Cauchy coefficients of a one-term Sellmeier film

**Premises and conventions**

A homogeneous, isotropic, non-absorbing film has the real refractive index n. L is the vacuum wavelength. The index obeys the one-term Sellmeier law

n² = 1 + S L²/(L² − L0²),

with a dimensionless strength S > 0 and a resonance wavelength L0 > 0, both independent of L. The wavelength satisfies L > L0, and n is the positive square root. The Cauchy coefficients A, B, C are the coefficients of the expansion of n in powers of 1/L² about 1/L² = 0.

**Statement**

For every L > L0 the index is the convergent series

n = A + B/L² + C/L⁴ + …

with

A = √(1 + S)
B = ½S L0²/A
C = ½S L0⁴/A − S² L0⁴/(8A³) = S(3S + 4) L0⁴/(8A³).

Four further results hold under the same premises. They use u = L0²/L².

(a) Remainder. All coefficients of the series are positive. The sum of the first three terms therefore lies below n, and the difference R₃ = n − A − B/L² − C/L⁴ satisfies

0 < R₃ < ½S u³/[A(1 − u)].

(b) Inversion. The first two coefficients fix the Sellmeier parameters and the third coefficient:

S = A² − 1
L0² = 2AB/(A² − 1)
C = ½B²(3A² + 1)/[A(A² − 1)].

(c) Two-wavelength line. Let a straight line A_f + B_f/L² pass through the values of n at two different wavelengths above L0. Then A_f < A and B_f > B.

(d) Group index. With the wavenumber σ = 1/L, the group index n_g = d(σn)/dσ is

n_g = A + 3B/L² + 5C/L⁴ + … = n + S u/[n(1 − u)²].

**Proof of the expansion**

Step 1: reduce the law to one variable. Dividing numerator and denominator of the Sellmeier term by L² gives

n² = 1 + S/(1 − u), with 0 < u < 1.

Putting both terms over the common denominator and writing A² = 1 + S gives

n² = (A² − u)/(1 − u).

Step 2: show that a power series exists. Both factors in the last fraction are positive, because A² > 1 > u. The positive root is

n = A (1 − u/A²)^(1/2) (1 − u)^(−1/2).

The binomial series of the first bracket converges absolutely for |u| < A², and that of the second for |u| < 1. Since A² > 1, both converge absolutely for |u| < 1, and so does their Cauchy product. Hence

n = c₀ + c₁u + c₂u² + c₃u³ + …, for 0 < u < 1.

The condition u < 1 is the same as L > L0.

Step 3: square the series and compare. The geometric series gives

n² = 1 + S + S u + S u² + S u³ + …

The square of the series of Step 2 is

n² = c₀² + 2c₀c₁u + (2c₀c₂ + c₁²)u² + …

Power series that agree on an interval around u = 0 have equal coefficients. Both sides are analytic for |u| < 1, so the comparison is allowed, and it gives

c₀² = 1 + S
2c₀c₁ = S
2c₀c₂ + c₁² = S.

The positive root requires c₀ = +√(1 + S) = A. The second equation then gives c₁ = ½S/A. The third gives

c₂ = ½(S − c₁²)/A = ½S/A − S²/(8A³).

Step 4: return to the wavelength. Since u = L0²/L², the term c₁u equals c₁L0²/L², and c₂u² equals c₂L0⁴/L⁴. Therefore B = c₁L0² and C = c₂L0⁴, which are the stated coefficients. For the compact form of C, use the common denominator 8A³:

c₂ = S(4A² − S)/(8A³) = S(4 + 4S − S)/(8A³) = S(3S + 4)/(8A³).

**Proof of (a): signs and remainder**

Taking the logarithm of n² = (A² − u)/(1 − u) and differentiating with respect to u gives

(1/n) dn/du = ½[1/(1 − u) − 1/(A² − u)].

Expanding both fractions in geometric series turns the right side into

½(g₀ + g₁u + g₂u² + …), with gⱼ = 1 − A^(−2(j+1)).

Each gⱼ is positive because A > 1. Multiplying by n and comparing the coefficients of uᵏ gives

(k + 1)cₖ₊₁ = ½(g₀cₖ + g₁cₖ₋₁ + … + gₖc₀).

Since c₀ = A > 0, induction on k shows that every cₖ is positive.

The comparison of Step 3 at order k ≥ 2 reads

2c₀cₖ + (c₁cₖ₋₁ + c₂cₖ₋₂ + … + cₖ₋₁c₁) = S.

The bracket is a sum of positive products, so cₖ < ½S/A for k ≥ 2. The remainder after three terms is then bounded by a geometric series:

0 < R₃ = c₃u³ + c₄u⁴ + … < (½S/A)(u³ + u⁴ + …) = ½S u³/[A(1 − u)].

The same argument, started one order lower, bounds the remainder R₂ = n − A − B/L² by

0 < R₂ < ½S u²/[A(1 − u)].

**Proof of (b): inversion**

The definition A² = 1 + S gives S = A² − 1. Solving B = ½S L0²/A for L0² gives L0² = 2AB/(A² − 1). Squaring B gives L0⁴ = 4A²B²/S². Inserting this in the compact form of C yields

C = [S(3S + 4)/(8A³)] · 4A²B²/S² = B²(3S + 4)/(2AS).

With S = A² − 1, the factor 3S + 4 becomes 3A² + 1, which proves the last relation of (b). Three Cauchy coefficients that violate this relation do not belong to a one-term Sellmeier law with the premises above.

**Proof of (c): line through two wavelengths**

Write x = 1/L², and let the two wavelengths correspond to x₁ > x₂ > 0. The line has slope and intercept

B_f = [n(x₁) − n(x₂)]/(x₁ − x₂)
A_f = n(x₁) − B_f x₁.

Both expressions are linear in n, so each power of x can be treated separately. For the power xᵏ define

hₖ = (x₁ᵏ − x₂ᵏ)/(x₁ − x₂) = x₁ᵏ⁻¹ + x₁ᵏ⁻²x₂ + … + x₂ᵏ⁻¹,

which is positive for k ≥ 1. The slope contributed by xᵏ is hₖ. For k ≥ 2 the intercept contributed by xᵏ is

x₁ᵏ − x₁hₖ = (x₁x₂ᵏ − x₂x₁ᵏ)/(x₁ − x₂) = −x₁x₂hₖ₋₁.

The constant term A contributes intercept A and slope 0, and the term Bx contributes intercept 0 and slope B. The quadratic term has h₂ = x₁ + x₂ and h₁ = 1. Hence

B_f = B + C(x₁ + x₂) + further positive terms
A_f = A − C x₁x₂ − further positive terms.

The further terms have these signs because every cₖ is positive by (a). This proves B_f > B and A_f < A. A two-term Cauchy fit through two wavelengths thus returns coefficients that differ from the expansion coefficients. Inserting A_f and B_f in the inversion formulas of (b) consequently gives a value of S below the true one and a value of L0² above it: S = A² − 1 increases with A, while 2AB/(A² − 1) increases with B and decreases with A for A > 1. These last two statements presuppose A_f > 1.

**Proof of (d): group index**

In the variable σ the series is n = A + Bσ² + Cσ⁴ + …. A power series may be differentiated term by term inside its interval of convergence, so

d(σn)/dσ = A + 3Bσ² + 5Cσ⁴ + …

For the closed form, differentiate n² = 1 + S/(1 − u) with u = L0²σ². Since du/dσ = 2u/σ,

2n dn/dσ = [S/(1 − u)²] · 2u/σ.

Multiplying by σ/(2n) gives σ dn/dσ = S u/[n(1 − u)²]. Adding n proves (d).

The group index enters reflectometry through the round-trip phase φ = 4πnσd of a film of thickness d at normal incidence. Its derivative is dφ/dσ = 4πd n_g. The three-term Cauchy form therefore weights B threefold and C fivefold in this derivative.

**Numerical illustration: a model nitride film in the visible**

Take a transparent model film of the Si₃N₄ kind with the assumed strength S = 2.9 and the assumed resonance wavelength L0 = 140 nm. The numbers below are results of this model.

The coefficients are

A = 1.9748
B = 1.439 × 10⁴ nm²
C = 2.296 × 10⁸ nm⁴.

At L = 400 nm the variable is u = 0.1225. The terms of the series are

B/L² = 0.08994
C/L⁴ = 0.00897.

Comparison of the index from the Sellmeier law with the three-term sum gives:

L = 400 nm: Sellmeier 2.07481, three terms 2.07376
L = 550 nm: Sellmeier 2.02507, three terms 2.02492
L = 700 nm: Sellmeier 2.00520, three terms 2.00517

At 400 nm the remainder is R₃ = 0.00106, below the bound of (a), which is 0.00154.

The straight line in 1/L² through the Sellmeier values at 400 nm and 700 nm has A_f = 1.9715 and B_f = 1.654 × 10⁴ nm². As (c) requires, A_f is below A and B_f is above B. At 550 nm this line lies above the Sellmeier index by 0.00105, while the two-term sum A + B/L² lies below it by 0.00266. The fitted line is closer to the index at this wavelength, although its coefficients are not the expansion coefficients.

The two-wavelength line of (c) is compared here with the two-term and three-term sums: the plot shows the deviation of each from the Sellmeier index against L, for S = 2.9 and L0 = 140 nm. The line meets the Sellmeier law at 400 nm and 700 nm and lies above it between them. Both truncated sums lie below the law, as (a) requires, and their deviations grow towards short wavelengths.

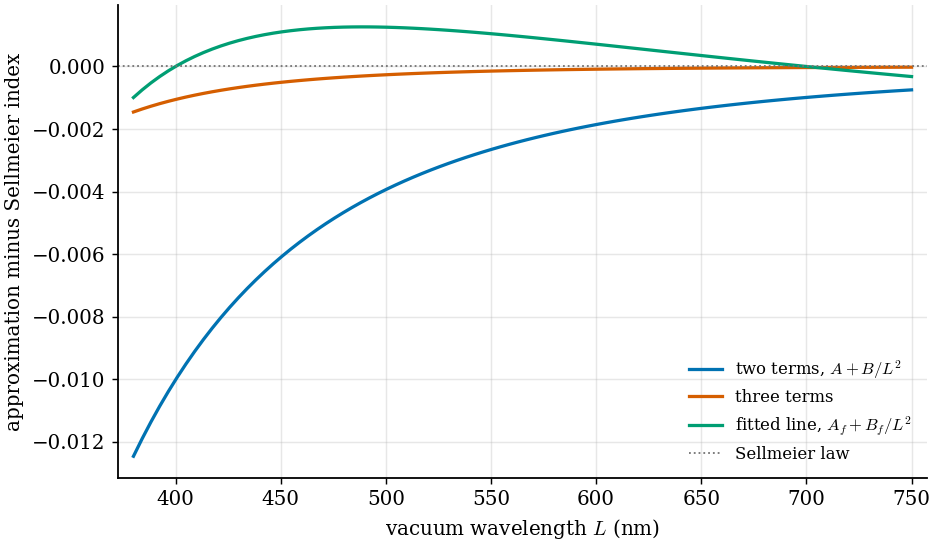

The group index at 550 nm is 2.13116 from the closed form and 2.13011 from the three-term series.